RADIAL MOMENTS OF THE D-DIMENSIONAL OSCILLATOR, AND THE BENDING CONSTANTS x22 AND g22

The bend of a linear triatomic molecule is a two-dimensional oscillator. To first order, an r⁴ term in its potential shifts each level by an amount proportional to ⟨r⁴⟩, and the dependence of ⟨r⁴⟩ on the quantum numbers fixes the contribution of this term to the anharmonic constants x22 and g22. One recursion supplies ⟨r⁴⟩ and the other positive even radial moments in any dimension D ≥ 2. It is derived here twice.

1. CONVENTIONS AND RESULT

Lengths are in units of b = √(ħ/(mω)) and energies in units of ħω, so that

  H = −½∇² + ½r².

The angular function has the eigenvalue −l(l+D−2) of the angular part of r²∇², with l = 0, 1, 2, … In two dimensions l stands for the magnitude of the signed angular momentum.

Write the radial function as R(r) = r^(−(D−1)/2) u(r), with u real and ∫u² dr = 1 over 0 < r < ∞. Then

  R'' + ((D−1)/r) R' = r^(−(D−1)/2) [u'' − (D−1)(D−3)u/(4r²)].

With ν = l + D/2 − 1 the two centrifugal terms combine,

  l(l+D−2) + (D−1)(D−3)/4 = ν² − ¼,

and the radial equation is

  u'' = w u,  w = (ν² − ¼)/r² + r² − 2E.  (1)

The bound states are the solutions that start as r^(ν+½) at the origin and decay at infinity. Setting u = r^(ν+½) exp(−r²/2) F(x) with x = r² turns (1) into

  x F'' + (ν+1−x) F' + ½(E−ν−1) F = 0.

The series for F grows like exp(x), up to a power of x, unless it terminates. Termination requires ½(E−ν−1) = n with n = 0, 1, 2, …, and F is then the Laguerre polynomial L_n^(ν)(x). Hence

  E = 2n + ν + 1 = 2n + l + D/2,
  u_n² = [2 n!/Γ(n+ν+1)] r^(2ν+1) exp(−r²) [L_n^(ν)(r²)]².  (2)

The result to be proved, for real s > −2ν, is

  (s+2)⟨r^(s+2)⟩ = 2E(s+1)⟨r^s⟩ − (s/4)(4ν² − s²)⟨r^(s−2)⟩.  (3)

Here 2ν = 2l + D − 2. For s = 0 the last term is zero, and (3) then holds for ν = 0 as well.

Consequences of (3), taken at s = 0, 2 and 4 in turn:

  ⟨r²⟩ = E,
  ⟨r⁴⟩ = ½(3E² − ν² + 1) = ½[3E² − l(l+D−2) + D(4−D)/4],
  ⟨r⁶⟩ = ½E(5E² − 3ν² + 7).

The inverse square needs a separate argument, which each route provides:

  ⟨r^(−2)⟩ = 1/ν = 2/(2l+D−2) for ν > 0.  (4)

2. ROUTE ONE: A DIFFERENTIAL EQUATION FOR THE DENSITY

Let P = u². Differentiating and using u'' = wu gives

  P' = 2uu',
  P'' = 2u'² + 2wP,
  P''' = 4u'u'' + 2w'P + 2wP' = 4wP' + 2w'P.  (5)

The last step uses 4u'u'' = 4wuu' = 2wP'. Equation (5) is linear in the density, so moments follow from it without the wave function itself.

Multiply (5) by f = r^(s+1) and integrate over r. Three integrations by parts on the left give

  ∫ f P''' dr = −∫ f''' P dr,

with the boundary terms fP'' − f'P' + f''P. One integration by parts on the right gives

  ∫ (4fwP' + 2fw'P) dr = −4∫ (fw)' P dr + 2∫ fw'P dr
             = −4∫ f'wP dr − 2∫ fw'P dr,

with the boundary term 4fwP. Near the origin P is r^(2ν+1) times a power series in r², so every boundary term is of order r^(s+2ν) or smaller and vanishes for s > −2ν. At infinity the decay of u removes them. Therefore

  ⟨f'''⟩ = 4⟨f'w⟩ + 2⟨fw'⟩.  (6)

Now insert f and w. The three pieces are

  f''' = (s+1)s(s−1) r^(s−2),
  f'w = (s+1)[(ν²−¼) r^(s−2) + r^(s+2) − 2E r^s],
  fw' = −2(ν²−¼) r^(s−2) + 2r^(s+2).

Collect the powers of r:

• r^(s+2) has the coefficient 4(s+1) + 4 = 4(s+2) on the right.
• r^s has the coefficient −8E(s+1) on the right.
• r^(s−2), moved to the left, has the coefficient
 (s+1)s(s−1) − 4(s+1)(ν²−¼) + 4(ν²−¼)
 = s(s²−1) − 4s(ν²−¼) = s(s² − 4ν²).

Thus

  4(s+2)⟨r^(s+2)⟩ = 8E(s+1)⟨r^s⟩ + s(s² − 4ν²)⟨r^(s−2)⟩,

and division by 4 gives (3).

The case ν = 0, s = 0 is reached as s → 0 from above. The last term of (3) is then (s³/4)⟨r^(s−2)⟩. Since P is bounded by a constant times r near the origin, ⟨r^(s−2)⟩ grows no faster than 1/s, and the term vanishes at least as fast as s². What remains is ⟨r²⟩ = E.

For the inverse square, let ν > 0 vary continuously in

  H_ν = −½ d²/dr² + (ν²−¼)/(2r²) + ½r².

At fixed n, (2) gives dE/dν = 1. The Hellmann–Feynman theorem gives dE/dν = ⟨∂H_ν/∂ν⟩ = ν⟨r^(−2)⟩. The boundary term in that theorem is proportional to u²·d/dr[(∂u/∂ν)/u]. It behaves as r^(2ν) at the origin and vanishes there for ν > 0. Equating the two expressions for dE/dν yields (4).

3. ROUTE TWO: ALL LEVELS AT ONCE

Fix ν and collect the moments of all radial levels in one function of τ > 0:

  g_σ(τ) = Σ_n exp(−τE_n) ⟨r^(2σ)⟩_n,  σ = s/2.  (7)

A factor E_n under the sum is produced by −d/dτ. A recursion for the moments thus becomes a differential relation between the g_σ.

Step 1: the sum in closed form. The Hille–Hardy formula at equal arguments reads, for 0 < t < 1,

  Σ_n [n!/Γ(n+ν+1)] [L_n^(ν)(x)]² tⁿ
  = (x√t)^(−ν) (1−t)^(−1) exp[−2xt/(1−t)] I_ν(2x√t/(1−t)),

where I_ν is the modified Bessel function. Put t = exp(−2τ), so that (1+t)/(1−t) = coth τ and 2√t/(1−t) = 1/sinh τ. With (2) this becomes

  Σ_n exp(−τE_n) u_n(r)² = (r/sinh τ) exp(−r² coth τ) I_ν(r²/sinh τ).

Multiply by r^(2σ) and integrate. All terms are nonnegative, so sum and integral may be exchanged. The substitution r² = y sinh τ gives

  g_σ = ½ (sinh τ)^σ F_σ(c),  c = cosh τ,
  F_σ(c) = ∫ y^σ exp(−cy) I_ν(y) dy over 0 < y < ∞.  (8)

Step 2: a relation between three F's. The Bessel equation is

  y² I_ν'' + y I_ν' − (y² + ν²) I_ν = 0.

Multiply it by y^(σ−1) exp(−cy) and integrate. Integration by parts gives

  ∫ y^(σ+1) exp(−cy) I_ν'' dy = σ(σ+1)F_(σ−1) − 2c(σ+1)F_σ + c²F_(σ+1),
  ∫ y^σ exp(−cy) I_ν' dy = −σF_(σ−1) + cF_σ.

The boundary terms at y = 0 are of order y^(σ+ν) and vanish for σ > −ν. At infinity they vanish because c > 1. The sum of all terms is

  (c²−1)F_(σ+1) − (2σ+1)c F_σ + (σ²−ν²)F_(σ−1) = 0.  (9)

Step 3: the relation for g. From (8), dF_σ/dc = −F_(σ+1), and so

  dg_σ/dτ = ½[σ c (sinh τ)^(σ−1) F_σ − (sinh τ)^(σ+1) F_(σ+1)].

Form the combination

  Q = (2σ+2)g_(σ+1) + 2(2σ+1) dg_σ/dτ + 2σ(ν²−σ²)g_(σ−1).

Taking out ½(sinh τ)^(σ−1) and using sinh²τ = c²−1 leaves

  (2σ+2)(c²−1)F_(σ+1) + 2(2σ+1)[σcF_σ − (c²−1)F_(σ+1)] + 2σ(ν²−σ²)F_(σ−1)
  = −2σ[(c²−1)F_(σ+1) − (2σ+1)cF_σ + (σ²−ν²)F_(σ−1)].

By (9) this is zero, so Q = 0 for every τ > 0. At σ = 0 the last term of Q is absent and the first two cancel directly, which covers ν = 0.

Step 4: back to single levels. Apart from the factor exp(−(ν+1)τ), each g_σ is a power series in exp(−2τ) that converges for τ > 0. It may be differentiated term by term, and a power series that vanishes on an interval has vanishing coefficients. From Q = 0, each n separately obeys

  (2σ+2)⟨r^(2σ+2)⟩ − 2(2σ+1)E⟨r^(2σ)⟩ + 2σ(ν²−σ²)⟨r^(2σ−2)⟩ = 0.

With σ = s/2 this is (3).

The inverse square follows from the same function. Normalisation gives g_0 = Σ_n exp(−τE_n) = exp(−ντ)/(2 sinh τ), hence F_0 = exp(−ντ)/sinh τ. For ν > 0,

  dF_(−1)/dτ = −sinh τ · F_0 = −exp(−ντ),

and F_(−1) vanishes as τ → ∞. Therefore F_(−1) = exp(−ντ)/ν, and

  g_(−1) = exp(−ντ)/(2ν sinh τ) = (1/ν) Σ_n exp(−τE_n).

Comparing coefficients with (7) gives ⟨r^(−2)⟩ = 1/ν for every n, which is (4).

4. WHAT EACH ROUTE ASSUMES

Both routes assume the isotropic harmonic Hamiltonian, D ≥ 2, the solution that starts as r^(ν+½), and s > −2ν, with s = 0 included for ν = 0.

Route one assumes, for the recursion:
• a single bound state that obeys (1);
• vanishing boundary terms at both ends.
It uses neither the energy formula nor the Laguerre polynomials for this part. Identity (6) holds for any differentiable w(r) for which the integrals exist and the boundary terms vanish; the harmonic form of w enters after (6). The inverse square needs more: the energy formula for continuous ν, and a state that can be differentiated with respect to ν.

Route two assumes:
• the complete set of radial levels at fixed ν, with E = 2n + ν + 1;
• the normalised densities (2) and the Hille–Hardy formula;
• the Bessel equation and the uniqueness of power series.
It uses neither (5) nor the Hellmann–Feynman theorem, and ν stays fixed throughout.

5. x22 AND g22 OF A MODEL LINEAR TRIATOMIC

Take a model linear triatomic process-gas molecule. Its bend has two degenerate dimensionless normal coordinates, and r² is the sum of their squares. The model consists of the bend alone, without coupling to stretches or rotation:

  H/(hc) = ω2(−½∇² + ½r²) + κr⁴.

Here ω2 and κ are wavenumbers. With D = 2 the harmonic part has ν = l and E = v2 + 1, where v2 = 2n + l.

States of equal v2 differ in their signed angular momentum, which r⁴ conserves. The perturbation is therefore diagonal within each degenerate level, and the first-order shift is

  κ⟨r⁴⟩ = ½κ[3(v2+1)² − l² + 1].

Define the constants by the term formula

  G(v2, l) = G0 + ω2(v2+1) + x22(v2+1)² + g22 l².

Comparison gives, to first order in κ,

  x22 = 3κ/2,  g22 = −κ/2,  G0 = κ/2.

The two constants have opposite signs and the fixed ratio x22/g22 = −3.

For assumed values ω2 = 400 cm⁻¹ and κ = 0.8 cm⁻¹ the model has x22 = 1.20 cm⁻¹ and g22 = −0.400 cm⁻¹.

The same Hamiltonian can be diagonalised at fixed l. The Laguerre recurrence gives the matrix elements of r² between normalised radial functions:

  ⟨n|r²|n⟩ = 2n + l + 1,
  ⟨n+1|r²|n⟩ = −√((n+1)(n+l+1)).

The matrix is cut to the lowest 12 radial functions and squared to represent r⁴. Levels above the ground state, in cm⁻¹:

  v2 = 1, l = 1:  first order 403.20,  diagonalised 403.15
  v2 = 2, l = 0:  first order 809.60,  diagonalised 809.42
  v2 = 2, l = 2:  first order 808.00,  diagonalised 807.86

Two differences isolate κ at first order:

  G(2,0) − G(2,2) = −4g22 = 2κ,
  [G(2,0) − G(0,0)] − 2[G(1,1) − G(0,0)] = 2x22 − 2g22 = 4κ.

The second is twice the first. At first order, a set of bending levels that breaks this ratio requires terms beyond a single quartic bend.

First-order and diagonalised values of these two differences are compared as functions of κ, with ω2 fixed at 400 cm⁻¹. In both cases the diagonalised curve bends below the first-order line, and the gap widens as κ grows.

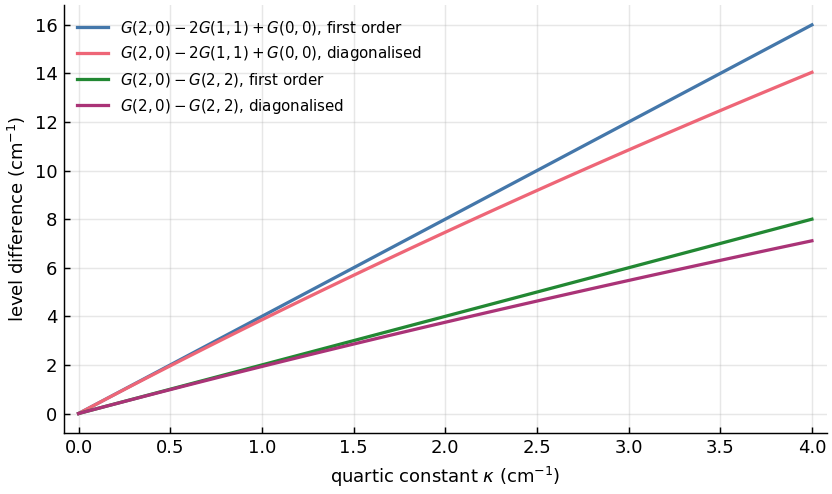

